\section*{Response of the optimum mandrel shift in spacer-defined double patterning}

\subsection*{Problem}

Mandrels of width $M$ stand at a fixed pitch $P$. A spacer of width $S$ is formed on each sidewall, the mandrels are removed, and the spacer pattern is transferred into silicon without change of width. Each period then holds two fins and two trenches: a core space where the mandrel stood, and a gap space between the spacers of neighbouring mandrels. The trench widths are
\begin{equation}
c=M,\qquad g=P-M-2S .
\label{eq:spaces}
\end{equation}
The trenches are to be filled with isolation oxide. In this model a trench fails to fill if it is narrower than a limit $w$, and no upper limit applies.

Let $S_0$ be the mean spacer width. The two mean spaces are equal at the mean mandrel width $M_0=P/2-S_0$, the equal-space target, where both exceed the limit by $T=M_0-w>0$. Write
\begin{equation}
M=M_0+\delta+m,\qquad S=S_0+u .
\end{equation}
Here $\delta$ is a deliberate shift, positive for a wider mandrel. The deviations $m$ and $u$ are independent Gaussian variables with zero mean and positive variances $V_m$ and $V_s$ that do not depend on $\delta$. Neighbouring mandrels have fixed centres and share the same $m$, and their spacers share the same $u$. The margin of a space is its mean excess over $w$ divided by its standard deviation (sigma). The smaller of the two margins is called $Z$.

The baseline has $T=3$ nm, a mandrel sigma $\sqrt{V_m}=0.5$ nm and an assumed spacer sigma $s=\sqrt{V_s}=0.3$ nm. All numerical results are those of this model.

\textbf{(a)} Find the shift $\delta_*$ that maximises $Z$, the maximum $z_*$, and their first-order response to $T$ and to the two sigmas.

Apply each of the following changes separately to the baseline. Predict the sign and size of the effect on the optimum, then calculate it.

\textbf{(b)} The fill limit $w$ rises by $0.3$ nm.

\textbf{(c)} The spacer sigma rises by $10$\,\%.

\textbf{(d)} The mandrel sigma rises by $10$\,\%.

\textbf{(e)} Both sigmas rise by $10$\,\%.

\textbf{(f)} The mean spacer width rises by $0.3$ nm.

\textbf{(g)} Each mandrel and each spacer fluctuates independently, with unchanged individual variances.

\textbf{(h)} The aim becomes the smallest expected number of failed trenches.

\subsection*{Solution}

A prime marks a value after a change. The held margin $Z_h$ is the value of $Z$ after the change if the mean mandrel width stays at its baseline optimum.

\subsubsection*{(a) The optimum and its response coefficients}

By Eq.~\eqref{eq:spaces} the mean spaces are $M_0+\delta$ and $M_0-\delta$, and their random parts are $m$ and $-m-2u$. The core and gap sigmas are therefore
\begin{equation}
a=\sqrt{V_m},\qquad b=\sqrt{V_m+4V_s}=\sqrt{a^2+4s^2},
\end{equation}
and the margins are
\begin{equation}
z_c=\frac{T+\delta}{a},\qquad z_g=\frac{T-\delta}{b}.
\label{eq:margins}
\end{equation}
For every shift, $az_c+bz_g=2T$. Each margin is at least $Z$, so $(a+b)Z\le 2T$, with equality when $z_c=z_g$. Solving $b(T+\delta)=a(T-\delta)$ gives
\begin{equation}
\delta_*=-T\,\frac{b-a}{a+b},\qquad z_*=\frac{2T}{a+b}.
\label{eq:opt}
\end{equation}
The total excess $2T$ is thus shared between core and gap in proportion to their sigmas. Since $b>a$, the gap takes the larger share and the mandrel is made narrower. The optimum mean mandrel width is
\begin{equation}
M_*=M_0+\delta_*=w+az_* .
\label{eq:width}
\end{equation}

At the baseline $b=0.781$ nm. With no shift the margins are $z_c=6.00$ and $z_g=3.84$. The shift $\delta_*=-0.658$ nm brings both to $z_*=4.68$.

For the response, put $\rho=a/b$, which is $0.640$ at the baseline. From $b\,db=a\,da+4s\,ds$ and $4s^2=b^2-a^2$,
\begin{equation}
d\ln(a+b)=\rho\,d\ln a+(1-\rho)\,d\ln s .
\end{equation}
Equation~\eqref{eq:opt} also gives $|\delta_*|=4Ts^2/(a+b)^2$. Logarithmic differentiation of $z_*$ and of this form yields
\begin{equation}
d\ln z_*=d\ln T-\rho\,d\ln a-(1-\rho)\,d\ln s ,
\label{eq:dz}
\end{equation}
\begin{equation}
d\ln|\delta_*|=d\ln T+2\rho\,(d\ln s-d\ln a).
\label{eq:dd}
\end{equation}
The first-order predictions below replace each logarithmic differential by the corresponding relative change.

\subsubsection*{(b) A higher fill limit}

\emph{Prediction.} Raising $w$ by $\Delta w$ lowers $T$ by the same amount, here by $10$\,\%, and leaves the sigmas unchanged. Both $z_*$ and $|\delta_*|$ are proportional to $T$, so both fall by that percentage. An equal loss in nanometres costs the core more sigmas than the gap, because $a<b$. Width must be returned to the core, and the optimum mandrel widens.

\emph{Calculation.} With $T'=2.70$ nm, Eq.~\eqref{eq:opt} gives $\delta_*'=-0.592$ nm and $z_*'=4.22$. The target $M_0$ has not moved, so
\begin{equation}
\Delta M_*=\Delta w\,\frac{b-a}{a+b}=+0.066\ \mathrm{nm}.
\end{equation}
If the mandrel is held, the core sets the worst margin, $Z_h=z_*-\Delta w/a=4.08$.

\subsubsection*{(c) A larger spacer sigma}

\emph{Prediction.} The spacer enters the gap but not the core, so $b$ grows at fixed $a$. The gap needs a larger share of the same total excess: the shift becomes more negative and the common margin falls. By Eq.~\eqref{eq:dd}, $|\delta_*|$ grows by $2\rho$ times the relative change of $s$, that is by about $12.8$\,\%. By Eq.~\eqref{eq:dz}, $z_*$ falls by $1-\rho$ times that change, about $3.6$\,\%.

\emph{Calculation.} With $s'=0.330$ nm the gap sigma is $b'=0.828$ nm. Then $\delta_*'=-0.741$ nm, larger in magnitude by $12.6$\,\%, and $z_*'=4.52$, lower by $3.5$\,\%. If the mandrel is held, the core keeps its margin and the gap sets $Z_h=z_*b/b'=4.42$.

\subsubsection*{(d) A larger mandrel sigma}

\emph{Prediction.} The mandrel enters both spaces, so both sigmas grow and the margin falls. The difference $b^2-a^2=4s^2$ stays fixed while $a+b$ grows, so $b-a$ shrinks. The two spaces become more alike, and the shift moves towards zero, opposite to its response in (c). Equation~\eqref{eq:dd} predicts a fall of $|\delta_*|$ by about $12.8$\,\%. Equation~\eqref{eq:dz} predicts a fall of $z_*$ by $\rho$ times the relative change of $a$, about $6.4$\,\%.

\emph{Calculation.} With $a'=0.550$ nm and $b'=0.814$ nm, the shift is $\delta_*'=-0.581$ nm, smaller in magnitude by $11.8$\,\%. The margin is $z_*'=4.40$, lower by $6.1$\,\%. Because $a$ grows by a larger factor than $b$, the core sets the held margin, $Z_h=z_*a/a'=4.26$.

The loss of optimum margin exceeds that in (c). To first order, a given relative change of the mandrel sigma outweighs the same relative change of the spacer sigma when $\rho>1-\rho$, which is equivalent to
\begin{equation}
b<2a\quad\Longleftrightarrow\quad s<\frac{\sqrt3}{2}\,a .
\end{equation}
The threshold is $0.433$ nm, and the baseline spacer sigma lies below it.

\subsubsection*{(e) Both sigmas larger by the same factor}

\emph{Prediction.} The division of the excess depends on the ratio $a/b$, which a common factor leaves unchanged. The shift therefore stays where it is: the two sigma terms in Eq.~\eqref{eq:dd} cancel. In Eq.~\eqref{eq:dz} their coefficients add to $-1$, so the margin falls by about $10$\,\%.

\emph{Calculation.} With $a'=0.550$ nm and $b'=0.859$ nm, the shift is again $-0.658$ nm, and $z_*'=4.26$, lower by $9.1$\,\%. The two margins remain equal at the baseline mandrel width, so $Z_h=z_*'$. No new shift recovers any of this loss.

The plot below shows $Z$ against $\delta$ at $T=3$ nm for the baseline and for the 10\,\% sigma increases of (c), (d) and (e). The core sets the rising branch, which cases with the same mandrel sigma share, and the gap sets the falling branch. The peak drops in all three cases, moving to a narrower mandrel in (c), to a wider one in (d) and straight down in (e), and each curve crosses the vertical line at the baseline optimum, $\delta=-0.658$ nm, at its held margin $Z_h$.

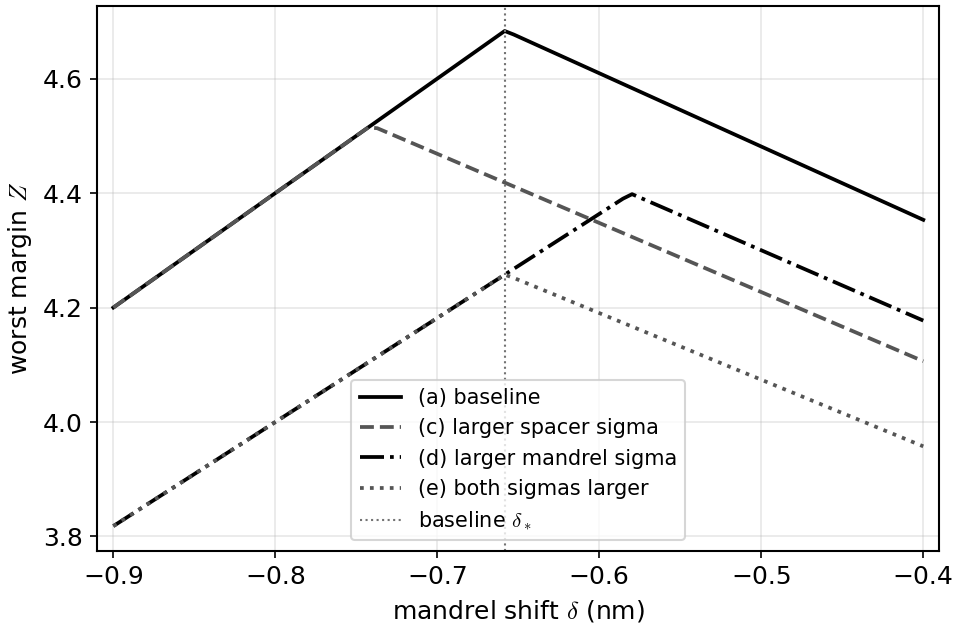

\subsubsection*{(f) A thicker spacer}

\emph{Prediction.} Raising $S_0$ by $\Delta S$ takes $2\Delta S$ from the gap and nothing from the core. The total excess falls to $2(T-\Delta S)$. Here $\Delta S$ equals $\Delta w$ of part (b), so the optimum margin falls by the same $10$\,\%. The mandrel must now become narrower, however, to pass part of the loss to the core. Sharing in proportion to the sigmas assigns the core the fraction $a/(a+b)$ of $2\Delta S$.

\emph{Calculation.} The equal-space target moves to $M_0'=M_0-\Delta S$, and $T'=T-\Delta S$. Measured from the new target, the shift is $\delta_*'=-0.592$ nm, with $z_*'=4.22$. The mandrel width changes by
\begin{equation}
\Delta M_*=-\Delta S+\Delta S\,\frac{b-a}{a+b}
=-\frac{2a\,\Delta S}{a+b}=-0.234\ \mathrm{nm}.
\end{equation}
Parts (b) and (f) thus have the same $\delta_*'$ and $z_*'$ but call for mandrel corrections of opposite sign. If the mandrel is held, the gap bears the whole loss and $Z_h=z_*-2\Delta S/b=3.92$. Moving to the new optimum reduces the loss from $2\Delta S/b$ to $2\Delta S/(a+b)$. It recovers the fraction $a/(a+b)$ of the loss, or $39$\,\%.

\subsubsection*{(g) Independent neighbours}

\emph{Prediction.} The core is still one mandrel width, so $a$ is unchanged. With fixed mandrel centres, each edge moves by half the width deviation of its mandrel. The random part of the gap is then $-(m_1+m_2)/2-u_1-u_2$, where the indices label its two sides. The four terms are independent, so
\begin{equation}
b'^2=\frac{V_m}{2}+2V_s=\frac{b^2}{2}.
\end{equation}
The gap needs a smaller share of the excess, so the margin rises and the mandrel widens. At fixed $a$, $T$ and $w$, Eqs.~\eqref{eq:opt} and \eqref{eq:width} give
\begin{equation}
\Delta z_*\approx-\frac{z_*\,\Delta b}{a+b}=+0.84,\qquad
\Delta M_*=a\,\Delta z_*\approx+0.42\ \mathrm{nm}.
\end{equation}
Since $2T/(a+b)$ is convex in $b$, it lies above its tangent, and both estimates are lower bounds.

\emph{Calculation.} The derivation of Eq.~\eqref{eq:opt} holds for any two positive sigmas. With $b'=0.552$ nm it gives $z_*'=5.70$ and $\delta_*'=-0.149$ nm. The changes are $\Delta z_*=+1.02$ and $\Delta M_*=+0.509$ nm, both above the estimates. If the mandrel is held, the core stays at $Z_h=4.68$ and the worst margin gains nothing.

The shift remains negative because $b'>a$, which now requires $s>a/2$. It would vanish at $s=0.25$ nm. For a smaller spacer sigma the core would be the more variable space, and the optimum shift would be positive.

\subsubsection*{(h) Counting failures instead of sigmas}

Let $Q(z)=\tfrac12\,\mathrm{erfc}(z/\sqrt2)$ be the Gaussian tail probability and $\varphi(z)=-dQ/dz=e^{-z^2/2}/\sqrt{2\pi}$. Expectations add whatever the correlation between the spaces, so the expected number of failed trenches per period and its slope are
\begin{equation}
F=Q(z_c)+Q(z_g),\qquad
\frac{dF}{d\delta}=-\frac{\varphi(z_c)}{a}+\frac{\varphi(z_g)}{b}.
\end{equation}

\emph{Prediction.} At $\delta_*$ the slope is $\varphi(z_*)(1/b-1/a)$, which is negative. The minimum of $F$ therefore lies at a wider mandrel, $\delta=\delta_*+\varepsilon$ with $\varepsilon>0$. The slope vanishes where
\begin{equation}
z_c^2-z_g^2=2L,\qquad L=\ln\frac{b}{a}.
\label{eq:stationary}
\end{equation}
By Eq.~\eqref{eq:margins}, $z_c=z_*+\varepsilon/a$ and $z_g=z_*-\varepsilon/b$. To first order in $\varepsilon$ this gives $\varepsilon\approx abL/(2T)=0.029$ nm.

\emph{Calculation.} With the quadratic term kept, Eq.~\eqref{eq:stationary} becomes
\begin{equation}
4s^2\varepsilon^2+4Tab\,\varepsilon-2a^2b^2L=0 ,
\end{equation}
whose positive root is
\begin{equation}
\varepsilon=\frac{abL}{T+\sqrt{T^2+2s^2L}}=0.0290\ \mathrm{nm}.
\end{equation}
The shift is then $-0.629$ nm. On the interval $-T<\delta<T$ both margins are positive, and $d^2Q/dz^2=z\varphi(z)>0$ makes $F$ convex. The root lies in this interval and is therefore the minimum there.

Per million periods, the expected number of failed trenches is $61.2$ with no shift, $2.82$ at $\delta_*$ and $2.75$ at the minimum. The shift $\delta_*$ lowers $F$ by a factor of $22$. The further correction $\varepsilon$ lowers it by another $2.5$\,\% and reduces the worst margin to $z_*-\varepsilon/b=4.65$.

\subsubsection*{Collected results for the worst-margin criterion}

The shift is measured from the equal-space target of each case, and $\Delta M_*$ from the baseline optimum width.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $\delta_*$ (nm) & $\Delta M_*$ (nm) & $z_*$ & $Z_h$ \\
\hline
(a) baseline & $-0.658$ & $0$ & $4.68$ & $4.68$ \\
(b) higher fill limit & $-0.592$ & $+0.066$ & $4.22$ & $4.08$ \\
(c) larger spacer sigma & $-0.741$ & $-0.083$ & $4.52$ & $4.42$ \\
(d) larger mandrel sigma & $-0.581$ & $+0.078$ & $4.40$ & $4.26$ \\
(e) both sigmas larger & $-0.658$ & $0$ & $4.26$ & $4.26$ \\
(f) thicker spacer & $-0.592$ & $-0.234$ & $4.22$ & $3.92$ \\
(g) independent neighbours & $-0.149$ & $+0.509$ & $5.70$ & $4.68$ \\
\hline
\end{tabular}
\end{center}